# Inverse-time detrapping current and the share seen at the gate

## Premises

I measure depth $x$ from the channel into an oxide of thickness $t_{ox}$ and permittivity $\varepsilon$. Channel and gate are equipotentials, held at fixed bias after a step at $t=0$. Currents are magnitudes per area, and $q$ is the elementary charge.

Traps have a uniform density $N$ per volume and energy. They start in equilibrium and exchange electrons with the channel, not the gate, by first-order kinetics with

$$\tau(x)=\tau_0e^{2\kappa x},\qquad \kappa=\sqrt{2m\Phi}/\hbar,$$

for a rectangular barrier of height $\Phi$ and tunnelling mass $m$. I take $\tau$ independent of energy and bias. I let the step raise every level by the same $\Delta E$ relative to the channel Fermi level, and hold the levels fixed afterwards. The difference of two Fermi functions displaced by $\Delta E$ integrates to $\Delta E$, so $\Delta E/k_BT$ drops out. The charge density awaiting release is $Qe^{-t/\tau(x)}$, with $Q=qN\Delta E$.

An emptied sheet of traps has capacitances $\varepsilon/x$ to the channel and $\varepsilon/(t_{ox}-x)$ to the gate. The gate therefore takes the fraction $x/t_{ox}$ of the image charge, and this fraction flows through the external circuit. The electron current into the channel and the gate-terminal current are

$$J_c=Q\int_0^{t_{ox}}\frac{e^{-t/\tau}}{\tau}\,dx,\qquad J_g=Q\int_0^{t_{ox}}\frac{x}{t_{ox}}\frac{e^{-t/\tau}}{\tau}\,dx.$$

## Dimensional analysis

Both currents are linear in $Q$. The two lengths and two times leave one current scale and two independent groups:

$$J_*=\frac{Q}{2\kappa t},\qquad a=\frac{t}{\tau_0},\qquad \Lambda=2\kappa t_{ox}.$$

I also write $\tau_1=\tau_0e^{\Lambda}$, $b=t/\tau_1$ and $\varphi=J_g/J_c$. Substituting $u=t/\tau(x)$ gives $2\kappa x=\ln(a/u)$ and

$$\frac{J_c}{J_*}=\int_b^a e^{-u}du=e^{-b}-e^{-a},$$

$$\frac{J_g}{J_*}=\frac1\Lambda\int_b^a\ln\frac au\,e^{-u}du=e^{-b}-\frac{E_1(b)-E_1(a)}{\Lambda}.$$

The last step is an integration by parts, with $E_1(z)=\int_z^\infty e^{-u}du/u$.

## Time regimes for $\Lambda\gg1$

**Intermediate, $b\ll1\ll a$.** I use $E_1(z)=-\gamma-\ln z+z-z^2/4+\dots$, where $\gamma$ is Euler's constant. With $\ell=\ln a+\gamma$,

$$\frac{J_c}{J_*}\simeq1-b-e^{-a},\qquad \frac{J_g}{J_*}\simeq\frac{\ell-(\Lambda+1)b+E_1(a)}{\Lambda}.$$

Dropping the terms that vanish as $b\to0$ and $a\to\infty$ leaves

$$\boxed{J_c=\frac{qN\Delta E}{2\kappa t},\qquad J_g=J_c\,\frac{x_m(t)+\gamma/2\kappa}{t_{ox}},\qquad x_m=\frac{\ln(t/\tau_0)}{2\kappa}}$$

Here $x_m$ is the emptying front, defined by $\tau(x_m)=t$, and $J_c=Q\,dx_m/dt$. The gate fraction is $x_m/t_{ox}$ to leading order in $\ln a$, with relative correction $\gamma/\ln a$. Since $J_g\propto\ell/t$, the gate current has the local decay exponent

$$n=-\frac{d\ln J_g}{d\ln t}=1-\frac1\ell.$$

**Early, $a\ll1$.** Expanding $E_1(a)$ too, and dropping terms containing $e^{-\Lambda}$, I find

$$J_c\simeq\frac{Q}{2\kappa\tau_0}\left(1-\frac a2\right),\qquad \varphi\simeq\frac{1+a/4}{\Lambda}.$$

The current is finite at $t=0$, and its mean depth of origin is $1/2\kappa$.

**Late, $b\gg1$.** With $E_1(b)\simeq e^{-b}(1/b-1/b^2)$,

$$J_c\simeq J_*e^{-b},\qquad \varphi\simeq1-\frac{1-1/b}{\Lambda b}.$$

**Crossovers.** The early and intermediate asymptotes of $J_c$ meet at $t=\tau_0$, and the exponential cutoff begins at $t=\tau_1$. The inverse-time law thus spans $\Lambda/\ln10$ decades. The gate fraction passes one half at $t_{1/2}=e^{-\gamma}\sqrt{\tau_0\tau_1}$.

## Thickness, series capacitance and density

**Thin oxide, $\Lambda(1+a)\ll1$.** With $s=x/t_{ox}$, the emission weight $e^{-t/\tau}/\tau$ becomes $e^{-a}[1+(a-1)\Lambda s]/\tau_0$. Its zeroth and first moments give

$$J_c\simeq\frac{Qt_{ox}}{\tau_0}e^{-a}\left[1+\frac{(a-1)\Lambda}{2}\right],\qquad \varphi\simeq\frac12+\frac{(a-1)\Lambda}{12}.$$

The leading decay is a single exponential, and the inverse-time window opens as $\Lambda$ grows past order one. At a given $t\gg\tau_0$, the cutoff is reached for $t_{ox}=x_m(t)$.

**Series capacitance.** I now insert a constant capacitance $C_s$ per area on the channel side, such as a trap-free interlayer, keeping $\tau_0$ as the time constant at $x=0$. With $d=\varepsilon/C_s$, the divider weight becomes $(x+d)/(t_{ox}+d)$, so

$$\varphi_d=\frac{d+\varphi t_{ox}}{d+t_{ox}}.$$

This tends to $\varphi+(1-\varphi)d/t_{ox}$ for $d\ll t_{ox}$ and to $1-(1-\varphi)t_{ox}/d$ for $d\gg t_{ox}$. The series and depth contributions are equal at $d=\varphi t_{ox}$.

**Trap density.** The released charge density is at most $Q$. For $d=0$, Poisson's equation then bounds the potential change by $Qx(t_{ox}-x)/2\varepsilon$, which peaks at mid-oxide. Relative to $\Delta E$, the level shift is at most

$$\eta=\frac{q^2Nt_{ox}^2}{8\varepsilon}.$$

I read the fixed-level premise as $\eta\ll1$. The bound reaches the window width at $N_c=8\varepsilon/(q^2t_{ox}^2)$.

## Numbers for a model HfO₂ capacitor on Si

All parameters here are assumed, and the results are the model's: $t_{ox}$ = 6 nm, $\varepsilon/\varepsilon_0$ = 20, $m/m_e$ = 0.2, $\Phi$ = 1.5 eV, $\tau_0$ = 0.1 ns, $N$ = 10¹⁹ cm⁻³ eV⁻¹, $\Delta E$ = 0.2 eV and $d=0$.

They give $\kappa$ = 2.81 nm⁻¹, $\Lambda$ = 33.7, $\tau_1$ = 4.2 × 10⁴ s and $\eta$ = 0.041, with $N_c$ = 2.5 × 10²⁰ cm⁻³ eV⁻¹. The interval from 1 ms to 100 s lies between $\tau_0$ and $\tau_1$, and the boxed formulas yield:

| $t$ | $x_m$ (nm) | $J_c$ (A/cm²) | $\varphi$ | $J_g$ (A/cm²) | $n$ |
|---|---|---|---|---|---|
| 1 ms | 2.87 | 5.71 × 10⁻⁶ | 0.496 | 2.83 × 10⁻⁶ | 0.940 |
| 1 s | 4.10 | 5.71 × 10⁻⁹ | 0.701 | 4.00 × 10⁻⁹ | 0.958 |
| 100 s | 4.92 | 5.71 × 10⁻¹¹ | 0.838 | 4.78 × 10⁻¹¹ | 0.965 |

The gate fraction passes one half at 1.2 ms. The correction $\gamma/\ln a$ falls from 3.6% to 2.1% across the interval. At 100 s, the terms in $b$ lower the tabulated $J_c$ by 0.24% and $J_g$ by 0.29%.

An assumed $d$ = 2 nm raises the gate fraction to 0.622 at the start and 0.878 at the end. Thinning the oxide to an assumed 4 nm moves $\tau_1$ to 0.56 s, which puts the exponential cutoff inside the interval.

The plateau of $J_c/J_*$ at one is the inverse-time law, seen here in the full currents plotted against time for $t_{ox}$ = 6 nm and the thinner 4 nm, with $d=0$ and the other parameters as above. Beneath it $J_g/J_*$ climbs linearly in $\ln t$ as the emptying front moves toward the gate, following the boxed formula (drawn for 6 nm) except near and beyond $\tau_0$ and $\tau_1$. In the thinner oxide the climb is steeper, and both currents are cut off near 0.56 s instead of 4.2 × 10⁴ s.

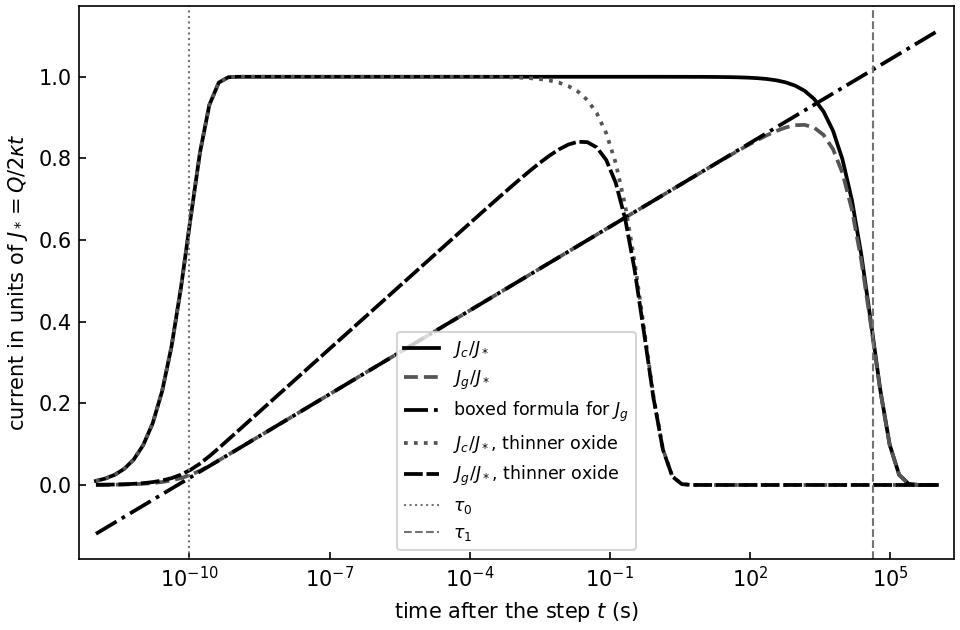

